# Stiffness as energy per volume

Three model fcc crystals are held together by pair forces and treated by summing over a static lattice. Their pair potentials share one shape, cut-off included, and differ only in well depth $\varepsilon$ and in the distance $r_0$ of the pair minimum. The numbered points are the same crystals, in another order.

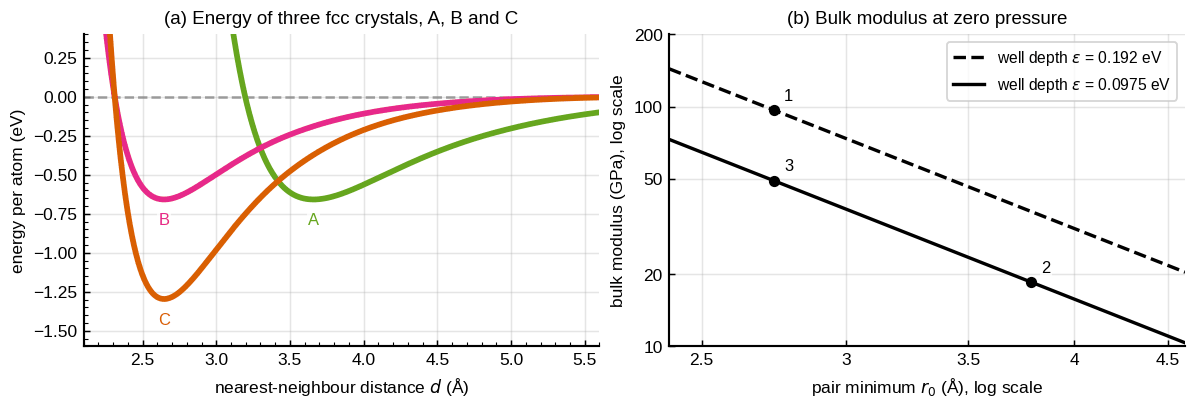

**1. Which point is which crystal?**

C has the deepest minimum, so it is the point on the dashed line. A and B are equally deep and share the solid line; A, with the wider spacing, lies further right.

**2. A and B are equally strongly bound. Why is B stiffer?**

The bulk modulus is an energy per volume, so here it scales as $\varepsilon/r_0^3$. The minima in (a), near 3.65 and 2.65 Å, give $(3.65/2.65)^3 \approx 2.6$. Divide the height of point 3 by this and you arrive at point 2.

**3. A new crystal has C's well depth but B's stiffness. Where is its energy minimum?**

Equal $\varepsilon/r_0^3$ requires lengths larger than B's by $(0.192/0.0975)^{1/3} \approx 1.25$. The minimum moves to about 3.3 Å, as deep as C's. To check, go horizontally from point 3 to the dashed line: $r_0$ grows by the same factor. Twice the binding energy, spread over twice the volume, leaves the stiffness unchanged.

Cost: the run behind this took 0.07 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
